Dear colleague,

The leapfrog of a fullerene $\mathrm{C}_n$ is a fullerene $\mathrm{C}_{3n}$ which, in the H\"uckel model, has $3n/2$ bonding orbitals, $3n/2$ antibonding orbitals and no non-bonding orbital. Its bonding orbitals span the same representation of the point group as the edges of the parent. You can therefore read the size and the symmetry species of the occupied shell from the smaller cage. I derive these statements from three premises, deduce the atom counts at which they apply, and then work through the step from $\mathrm{C}_{26}$ to $D_{3h}$ $\mathrm{C}_{78}$.

\paragraph{Premises.}
First, by a fullerene $\mathrm{C}_n$ I mean the graph of a convex polyhedron with $n$ vertices, three edges at each vertex, and pentagons and hexagons as its faces. Let it have $m$ edges, $\nu$ pentagons and $k$ hexagons. Each edge has two ends and borders two faces, so
\begin{equation}
3n=2m=5\nu+6k .
\end{equation}
When $n$ and $m$ are eliminated from Euler's relation $n-m+\nu+k=2$, the terms in $k$ cancel and leave $\nu/6=2$. Hence
\begin{equation}
\nu=12,\qquad n=20+2k,\qquad m=\frac{3n}{2}.
\label{eq:counts}
\end{equation}

Second, I use the simple H\"uckel model. Each of the $N$ atoms of a neutral cage supplies one electron and one $\pi$ orbital, directed along the outward normal with its positive lobe outside. These orbitals are taken as orthonormal. They share one Coulomb integral $\alpha$, and the resonance integral is $\beta<0$ between bonded atoms and zero otherwise. The Hamiltonian matrix and the orbital energies are then
\begin{equation}
H=\alpha\,\mathbf{1}+\beta A,\qquad \varepsilon_\mu=\alpha+\beta\lambda_\mu ,
\label{eq:huckel}
\end{equation}
where the adjacency matrix $A$ has entry 1 for each bonded pair and 0 elsewhere, and $\lambda_1\ge\lambda_2\ge\dots\ge\lambda_N$ are its eigenvalues. Since $A$ is real and symmetric, it has a real orthonormal basis of eigenvectors $\phi_\mu$. An orbital is bonding if $\lambda_\mu>0$, non-bonding if $\lambda_\mu=0$ and antibonding if $\lambda_\mu<0$. The electrons are independent and fill the lowest levels, two to an orbital. I call the shell properly closed when
\begin{equation}
\lambda_{N/2}>0>\lambda_{N/2+1},
\label{eq:closed}
\end{equation}
so that every occupied orbital is bonding and every empty orbital is antibonding.

Third, for the statements about symmetry I take the leapfrog to be built so that it retains the point group $G$ of its parent. An operation of $G$, proper or improper, carries outward normals into outward normals. It therefore permutes the $\pi$ orbitals without changing their signs.

\paragraph{Step 1: the atoms and bonds of the leapfrog.}
The leapfrog is the truncated dual of the parent. The dual has one vertex for each parent face, one edge across each parent edge, and one triangular face around each parent vertex. Truncation cuts off every vertex of the dual. It leaves the middle part of each dual edge, with a new vertex at either end, and replaces each dual vertex by a polygon.

A dual edge corresponds to a parent edge $e$, and its two ends correspond to the two parent faces $f$ and $f'$ that meet along $e$. You may thus label the atoms of the leapfrog by the pairs $(e,f)$ in which $e$ is an edge of the face $f$. Every edge belongs to two such pairs, so the number of atoms is
\begin{equation}
N=2m=3n .
\end{equation}

The bonds are of two kinds. A \emph{cross bond} is the remnant of a dual edge and joins $(e,f)$ to $(e,f')$. There is one for each parent edge, and each atom lies on one of them, so the $m$ cross bonds form a Kekul\'e structure. A \emph{ring bond} joins $(e,f)$ to $(e',f)$ when $e$ and $e'$ are consecutive edges of $f$. The ring bonds inside a parent face close into a polygon with as many sides as that face, which I call the ring of $f$. Each atom has one cross bond and two ring bonds.

The remaining faces of the leapfrog are the truncated triangles, one hexagon for each parent vertex $v$. Name the edges at $v$ as $e_1,e_2,e_3$, and let $f_j$ be the face between $e_j$ and $e_{j+1}$, with indices taken modulo 3. The \emph{vertex hexagon} of $v$ passes in turn through the atoms
\begin{equation}
(e_1,f_3),\ (e_1,f_1),\ (e_2,f_1),\ (e_2,f_2),\ (e_3,f_2),\ (e_3,f_3),
\label{eq:hexagon}
\end{equation}
and its bonds are alternately cross bonds and ring bonds. A cross bond lies on two vertex hexagons, those of the two ends of its parent edge. A ring bond lies on one vertex hexagon, that of the vertex at which its two parent edges meet.

The leapfrog is thus a trivalent polyhedron with 12 pentagons and $k+n$ hexagons, which makes it a fullerene. Its pentagons are rings, and each side of a ring borders a vertex hexagon, so no two of its pentagons share a bond.

\paragraph{Step 2: two spaces of bond orbitals.}
Write an orbital as a real vector $x$ with amplitude $x(e,f)$ on the atomic orbital $|e,f\rangle$. For each sign $s=\pm1$, let $V_s$ be the space of vectors that satisfy
\begin{equation}
x(e,f')=s\,x(e,f)
\label{eq:Vs}
\end{equation}
on every cross bond. Choose an order for the two faces at each parent edge. The combinations
\begin{equation}
\xi_e^{s}=\frac{|e,f\rangle+s\,|e,f'\rangle}{\sqrt2}
\label{eq:basis}
\end{equation}
then span $V_s$, and they are orthonormal because different cross bonds have no atom in common. The space $V_+$ consists of the in-phase orbitals of the cross bonds and $V_-$ of the out-of-phase ones, and
\begin{equation}
\dim V_+=\dim V_-=m .
\end{equation}
Steps 3 to 5 relate these two spaces to the spaces of bonding and antibonding eigenvectors of $A$.

\paragraph{Step 3: the energy as a sum of squares.}
By Eq.~\eqref{eq:huckel}, a normalised orbital $x$ has mean energy $\alpha+\beta\,x^{T}Ax$. The quadratic form $x^{T}Ax$ is twice the sum, over all bonds, of the product of the amplitudes at the two ends. I regroup this sum by vertex hexagons. On the hexagon \eqref{eq:hexagon} put
\begin{equation}
a_j=x(e_j,f_{j-1}),\qquad b_j=x(e_j,f_j),
\end{equation}
so that the amplitudes around it read $a_1,b_1,a_2,b_2,a_3,b_3$. Its cross bonds give the products $a_jb_j$ and its ring bonds the products $b_ja_{j+1}$. A sum over all parent vertices meets each cross bond twice and each ring bond once. To give every bond the weight 2, the ring products must be doubled:
\begin{equation}
x^{T}Ax=\sum_v\Bigl[\,\sum_{j=1}^{3}a_jb_j+2\sum_{j=1}^{3}b_ja_{j+1}\Bigr].
\end{equation}
This holds for any $x$. If $x$ lies in $V_s$, then $b_j=s\,a_j$, and the bracket becomes
\begin{equation}
s\bigl(a_1^2+a_2^2+a_3^2+2a_1a_2+2a_2a_3+2a_3a_1\bigr)=s\,(a_1+a_2+a_3)^2 .
\end{equation}
With the abbreviation $Z_v=a_1+a_2+a_3$ and with $s^2=1$, the result is
\begin{equation}
s\,x^{T}Ax=\sum_v Z_v^{2}\ \ge\ 0\qquad\text{for } x\in V_s .
\label{eq:squares}
\end{equation}
Numbering the edges at $v$ in the opposite sense exchanges the $a$ amplitudes with the $b$ amplitudes and multiplies $Z_v$ by $s$. The square $Z_v^2$ is therefore independent of the numbering.

Because $\beta$ is negative, no orbital in $V_+$ has a mean energy above $\alpha$, and no orbital in $V_-$ has a mean energy below $\alpha$. Equality does occur: the $n$ linear conditions $Z_v=0$ leave a subspace of $V_s$ of dimension at least $m-n=n/2$. The strict inequalities of Eq.~\eqref{eq:closed} thus need a further argument, which the pentagons supply.

\paragraph{Step 4: neither space contains a non-bonding orbital.}
Suppose that $x$ lies in $V_s$ and that $Ax=0$. I shall show that $x=0$. The form $x^{T}Ax$ vanishes, and a sum of real squares is zero when each term is zero and not otherwise, so Eq.~\eqref{eq:squares} gives
\begin{equation}
Z_v=0\qquad\text{at every parent vertex } v .
\label{eq:Zzero}
\end{equation}

Now take any ring and call its successive amplitudes $y_i$, with the index continued periodically. The equation $Ax=0$ says that the amplitudes on the three neighbours of each atom add to zero. Two neighbours of atom $i$ lie in the ring. The third lies across the cross bond and has amplitude $s\,y_i$ by Eq.~\eqref{eq:Vs}. Hence
\begin{equation}
y_{i-1}+s\,y_i+y_{i+1}=0 .
\label{eq:recurrence}
\end{equation}
Using this relation twice, you find
\begin{equation}
y_{i+3}=-s\,y_{i+2}-y_{i+1}=-s\,(-s\,y_{i+1}-y_i)-y_{i+1}=s\,y_i ,
\end{equation}
and therefore $y_{i+6}=y_i$ for either sign of $s$.

By Eq.~\eqref{eq:counts} the parent has a pentagon, and on its ring $y_{i+5}=y_i$ as well. The two periods together give $y_{i+1}=y_{i+6}=y_i$, so the five amplitudes are equal. Equation~\eqref{eq:recurrence} reduces to $(2+s)\,y_i=0$, and since $2+s$ is 3 or 1, all five amplitudes vanish.

Next I show that the zeros spread from one ring to its neighbours. Let $x$ vanish on the ring of a face $f$, and let $f'$ share an edge $e$ with $f$. At one end $v$ of $e$, number the edges so that $e_1=e$, $f_3=f$ and $f_1=f'$. The amplitudes $a_1=x(e_1,f_3)$ and $b_3=x(e_3,f_3)$ belong to the ring of $f$ and are zero. Equations~\eqref{eq:Vs} and \eqref{eq:Zzero} then give
\begin{equation}
b_1=s\,a_1=0,\qquad a_3=s\,b_3=0,\qquad a_2=-a_1-a_3=0 .
\end{equation}
But $b_1=x(e_1,f_1)$ and $a_2=x(e_2,f_1)$ are the amplitudes on two consecutive atoms of the ring of $f'$. Starting from these two zeros, Eq.~\eqref{eq:recurrence} makes every amplitude on that ring zero.

Any face of a polyhedron can be reached from any other by crossing edges, so the zeros spread from the pentagon to all rings. Every atom belongs to a ring, and we have proved that
\begin{equation}
x\in V_s\ \text{ and }\ Ax=0\quad\Longrightarrow\quad x=0 .
\label{eq:nonull}
\end{equation}

\paragraph{Step 5: counting the eigenvalues.}
Let $W_+$, $W_-$ and $W_0$ be the spaces spanned by the eigenvectors of $A$ with positive, negative and zero eigenvalues. Let $\Pi_s$ be the orthogonal projector onto $W_s$, for $s=\pm1$. I claim that $\Pi_s$ sends no non-zero vector of $V_s$ to zero.

Suppose that $x$ lies in $V_s$ and that $\Pi_s x=0$. In the expansion $x=\sum_\mu c_\mu\phi_\mu$, every coefficient with $s\lambda_\mu>0$ is then zero, and so
\begin{equation}
s\,x^{T}Ax=\sum_{\mu:\ s\lambda_\mu\le0}s\lambda_\mu\,c_\mu^{2}\ \le\ 0 .
\end{equation}
By Eq.~\eqref{eq:squares} the same quantity is non-negative, so it is zero. No term of the sum is positive, and each must vanish separately. This means $\lambda_\mu c_\mu=0$ for every $\mu$, which is the statement $Ax=0$. Equation~\eqref{eq:nonull} now gives $x=0$, as claimed.

A linear map that sends no non-zero vector to zero preserves dimension. The image of $V_s$ under $\Pi_s$ is therefore an $m$-dimensional subspace of $W_s$, and
\begin{equation}
\dim W_+\ge m,\qquad \dim W_-\ge m .
\end{equation}
The dimensions of $W_+$, $W_-$ and $W_0$ add up to $N=2m$. Both inequalities must then be equalities:
\begin{equation}
\dim W_+=\dim W_-=\frac{3n}{2},\qquad \dim W_0=0 .
\label{eq:rule}
\end{equation}
The $3n$ electrons of the neutral leapfrog fill the $3n/2$ bonding orbitals and leave the $3n/2$ antibonding orbitals empty. This is Eq.~\eqref{eq:closed}: within the H\"uckel premises, the leapfrog of every fullerene has a properly closed shell. The proof makes no use of the eigenvalues of the parent, so it holds whether the parent's own shell is open or closed.

\paragraph{Step 6: the symmetry of the occupied shell.}
By the third premise, an operation $g$ of $G$ acts on the atomic orbitals through a permutation matrix,
\begin{equation}
U(g)\,|e,f\rangle=|ge,gf\rangle .
\end{equation}
It carries bonds into bonds, so $U(g)$ commutes with $A$. It therefore preserves each eigenspace of $A$ and commutes with $\Pi_s$. It also carries cross bonds into cross bonds, so it preserves the condition \eqref{eq:Vs} and maps $V_s$ onto itself.

By Step 5, $\Pi_s$ is a one-to-one map of $V_s$ onto $W_s$, and the vectors $\Pi_s\xi_e^{s}$ form a basis of $W_s$. Since
\begin{equation}
U(g)\,\Pi_s\xi_e^{s}=\Pi_s\,U(g)\,\xi_e^{s},
\end{equation}
the matrix of $g$ in this basis is the same as its matrix in the basis $\xi_e^{s}$ of $V_s$. The representations on $W_s$ and $V_s$ are thus equivalent.

For $s=+1$ the combination \eqref{eq:basis} does not depend on the order of the two faces, and $U(g)\xi_e^{+}=\xi_{ge}^{+}$. These orbitals are permuted just as the parent edges are, which gives
\begin{equation}
\Gamma_{\mathrm{bonding}}=\Gamma_{\mathrm{edges\ of\ parent}} ,
\label{eq:rep}
\end{equation}
where the right side is the permutation representation. For $s=-1$ the combination changes sign when its two faces are exchanged.

The character of $g$ is a sum over the parent edges that $g$ maps onto themselves. Let $m_{\mathrm{keep}}(g)$ count those for which each of the two adjoining faces is mapped onto itself, and $m_{\mathrm{swap}}(g)$ those for which the two faces are exchanged. The characters of the bonding and antibonding spaces are
\begin{equation}
\chi_\pm(g)=m_{\mathrm{keep}}(g)\pm m_{\mathrm{swap}}(g).
\label{eq:characters}
\end{equation}

The occupied orbitals transform among themselves by a real orthogonal matrix, whose determinant is $\pm1$. The Slater determinant of the filled shell acquires this factor once for each spin direction. The ground state of the model is consequently a totally symmetric singlet.

\paragraph{Step 7: the atom counts.}
The theorem of Gr\"unbaum and Motzkin states that a trivalent polyhedron with 12 pentagons and $k$ hexagons, and no other faces, exists for every integer $k\ge0$ except $k=1$. By Eq.~\eqref{eq:counts}, leapfrog fullerenes therefore exist at
\begin{equation}
N=3\,(20+2k)=60+6k,\qquad k=0,2,3,4,\dots
\label{eq:series}
\end{equation}
The series runs $\mathrm{C}_{60}$, $\mathrm{C}_{72}$, $\mathrm{C}_{78}$, $\mathrm{C}_{84}$ and onwards. It omits $\mathrm{C}_{66}$ because there is no fullerene $\mathrm{C}_{22}$ to serve as parent. At each count in Eq.~\eqref{eq:series} you have at least one isomer with a properly closed shell. The condition proved is a sufficient one, and it attaches to the leapfrog isomers of that formula.

\paragraph{Illustration: from $\mathrm{C}_{26}$ to $\mathrm{C}_{78}$.}
Take the parent with $n=26$, which has $k=3$ hexagons and $m=39$ edges, in $D_{3h}$ symmetry. Let $r=0,1,2$, taken modulo 3, count turns about the threefold axis, and let a prime denote reflection in the equatorial plane. The upper half has a pole $o$, its three neighbours $p_r$, and six further vertices $q_r^{\pm}$. Six vertices $w_r^{\pm}$ lie on the equator, and the lower half is the mirror image of the upper. The faces, with their vertices in cyclic order, are
\begin{equation}
\begin{aligned}
P_r&:\ o,\ p_r,\ q_r^{+},\ q_{r+1}^{-},\ p_{r+1},\\
Q_r&:\ p_r,\ q_r^{+},\ w_r^{+},\ w_r^{-},\ q_r^{-},\\
X_r&:\ w_r^{+},\ q_r^{+},\ q_{r+1}^{-},\ w_{r+1}^{-},\ (q_{r+1}^{-})',\ (q_r^{+})',
\end{aligned}
\label{eq:faces}
\end{equation}
together with the pentagons $P_r'$ and $Q_r'$. The leapfrog has $78$ atoms, 12 pentagons and $29$ hexagons.

The operations $C_3$ and $S_3$ map no edge onto itself. A twofold axis bisects one equatorial edge $w_r^{+}w_r^{-}$ and exchanges its faces. The plane $\sigma_h$ contains the three equatorial edges and exchanges the faces of each. The plane $\sigma_v$ through $p_0$ contains $op_0$ and its equatorial mirror image, whose faces it exchanges. It also bisects three edges, whose faces it keeps: $w_0^{+}w_0^{-}$, $q_1^{+}q_2^{-}$ and the equatorial mirror image of the latter. Equation~\eqref{eq:characters} gives
\begin{equation}
\begin{array}{c|rrrrrr}
 & E & 2C_3 & 3C_2 & \sigma_h & 2S_3 & 3\sigma_v\\ \hline
\chi_+ & 39 & 0 & 1 & 3 & 0 & 5\\
\chi_- & 39 & 0 & -1 & -3 & 0 & 1
\end{array}
\end{equation}
Let $\eta$ and $\rho$ be the parities under $\sigma_h$ and $\sigma_v$. The species $A_1'$, $A_2'$, $A_1''$ and $A_2''$ have $(\eta,\rho)=(+,+)$, $(+,-)$, $(-,-)$ and $(-,+)$, and $E'$ and $E''$ have $\eta=+1$ and $-1$. By the orthogonality of characters, the multiplicities of the one-dimensional and two-dimensional species are respectively
\begin{equation}
\frac{\chi(E)+3\eta\rho\,\chi(C_2)+\eta\,\chi(\sigma_h)+3\rho\,\chi(\sigma_v)}{12},
\qquad
\frac{\chi(E)+\eta\,\chi(\sigma_h)}{6}.
\end{equation}
The prediction from the parent is thus
\begin{equation}
\begin{aligned}
\Gamma_{\mathrm{bonding}}&=5A_1'+2A_2'+7E'+2A_1''+4A_2''+6E'',\\
\Gamma_{\mathrm{antibonding}}&=3A_1'+3A_2'+6E'+3A_1''+4A_2''+7E''.
\end{aligned}
\label{eq:prediction}
\end{equation}

To compare this with the spectrum, divide the leapfrog into six sectors of 13 atoms, related by $C_3$ and $\sigma_h$. In the upper sector $r$, follow the edges in the order of Eq.~\eqref{eq:faces}, beginning with the edge between the first two vertices listed. Number the atoms of the ring of $P_r$ from 1 to 5, those of $Q_r$ from 6 to 10, and the first three of $X_r$ from 11 to 13.

Within a sector, the ring bonds close the cycles 1 to 5 and 6 to 10 and form the chain 11--12--13, and the cross bonds are 2--6, 3--12 and 7--11. Let $B$ be the adjacency matrix of these bonds. Cross bonds join atoms 5, 4 and 13 to atoms 1, 10 and 9, respectively, of sector $r+1$. Let $T$ have $T_{5,1}=T_{4,10}=T_{13,9}=1$ and zeros elsewhere. Atoms 8, 11 and 13 are bonded to their own mirror images, so let $D$ be diagonal, with 1 at these three places and 0 at the others.

Give atom $l$ the amplitude $d_l\exp(\mathrm{i}r\theta)$ in the upper sector $r$, and $\eta$ times that amplitude in the lower one, with $\theta=0$ or $\pm2\pi/3$. The eigenvalue problem of $A$ becomes that of the $13\times13$ Hermitian matrices
\begin{equation}
K(\theta,\eta)=B+\exp(\mathrm{i}\theta)\,T+\exp(-\mathrm{i}\theta)\,T^{T}+\eta D .
\end{equation}
The matrices for $\theta=\pm2\pi/3$ are complex conjugates with equal eigenvalues, and they give the degenerate pairs $E'$ and $E''$. At $\theta=0$ the reflection $\sigma_v$ exchanges the atoms in each of the pairs $(1,5)$, $(2,4)$, $(6,10)$, $(7,9)$ and $(11,13)$. It splits $K$ into an even block of order 8 and an odd block of order 5. In the basis of the normalised differences of these pairs, the odd block is
\begin{equation}
K_{\mathrm{odd}}(\eta)=
\begin{pmatrix}
-2&1&0&0&0\\
1&0&1&0&0\\
0&1&-1&1&0\\
0&0&1&0&1\\
0&0&0&1&\eta
\end{pmatrix}.
\end{equation}
You can check the species $A_1''$ by hand, since $\eta=-1$ gives the secular equation
\begin{equation}
\lambda^5+4\lambda^4+\lambda^3-9\lambda^2-4\lambda+4=0 .
\label{eq:quintic}
\end{equation}
Its roots are real and non-zero, and its coefficients change sign twice. By Descartes' rule of signs, two roots are positive and three are negative, as Eq.~\eqref{eq:prediction} requires.

Numerical diagonalisation of all the blocks gives the following counts of positive and negative eigenvalues, together with the eigenvalue of each sign that lies nearest to zero. A degenerate pair is counted once.
\begin{center}
\begin{tabular}{lcccc}
\hline
Species & Positive & Negative & Nearest positive & Nearest negative\\
\hline
$A_1'$ & 5 & 3 & $0.7489$ & $-0.9058$\\
$A_2'$ & 2 & 3 & $0.8987$ & $-0.2673$\\
$E'$ & 7 & 6 & $0.6251$ & $-0.1427$\\
$A_1''$ & 2 & 3 & $0.5157$ & $-1.1826$\\
$A_2''$ & 4 & 4 & $1.0000$ & $-0.1176$\\
$E''$ & 6 & 7 & $0.6347$ & $-0.3280$\\
\hline
\end{tabular}
\end{center}
The counts agree with Eq.~\eqref{eq:prediction} species by species. With the degeneracies included, there are $39$ bonding and $39$ antibonding orbitals, in accordance with Eqs.~\eqref{eq:rule} and \eqref{eq:rep}. The highest occupied orbital has species $A_1''$ and $\lambda_m=0.5157$, the smaller positive root of Eq.~\eqref{eq:quintic}. The lowest empty orbital has species $A_2''$ and $\lambda_{m+1}=-0.1176$. With an assumed resonance integral $\beta=-2.5$~eV, the gap of this model of $D_{3h}$ $\mathrm{C}_{78}$ is
\begin{equation}
\varepsilon_{m+1}-\varepsilon_m=|\beta|\,(\lambda_m-\lambda_{m+1})=0.6333\,|\beta|=1.58\ \mathrm{eV}.
\end{equation}

The count of Step 5 can be seen in the full spectrum of this cage, where I plot all 78 eigenvalues $\lambda_\mu$ in decreasing order against $\mu$, with both members of each degenerate pair included. The 39 occupied orbitals, to the left of the vertical line, all lie above zero and are bonding, while the 39 empty ones to its right all lie below zero and are antibonding. The spectrum steps across the non-bonding level exactly where the electrons run out, from $\lambda_m=0.5157$ to $\lambda_{m+1}=-0.1176$, as Eq.~\eqref{eq:closed} requires.

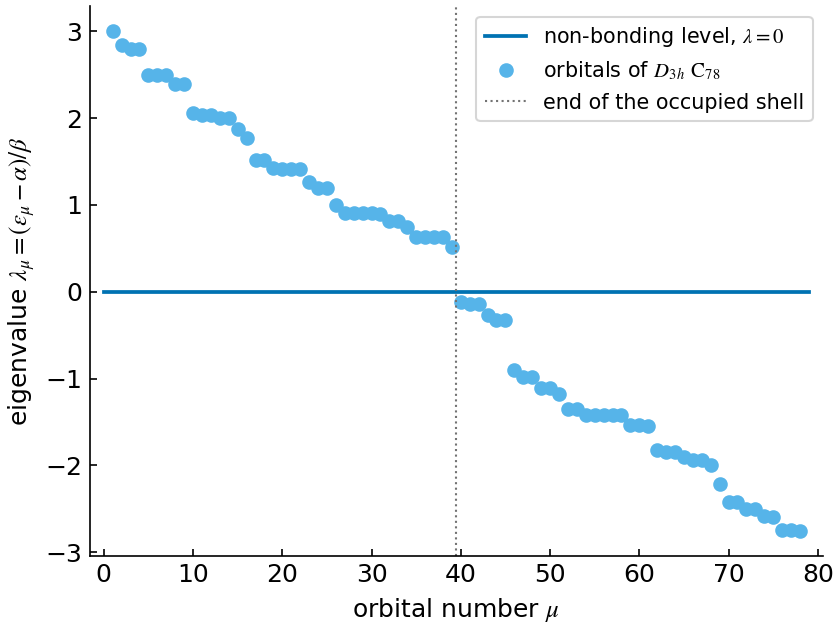

With best regards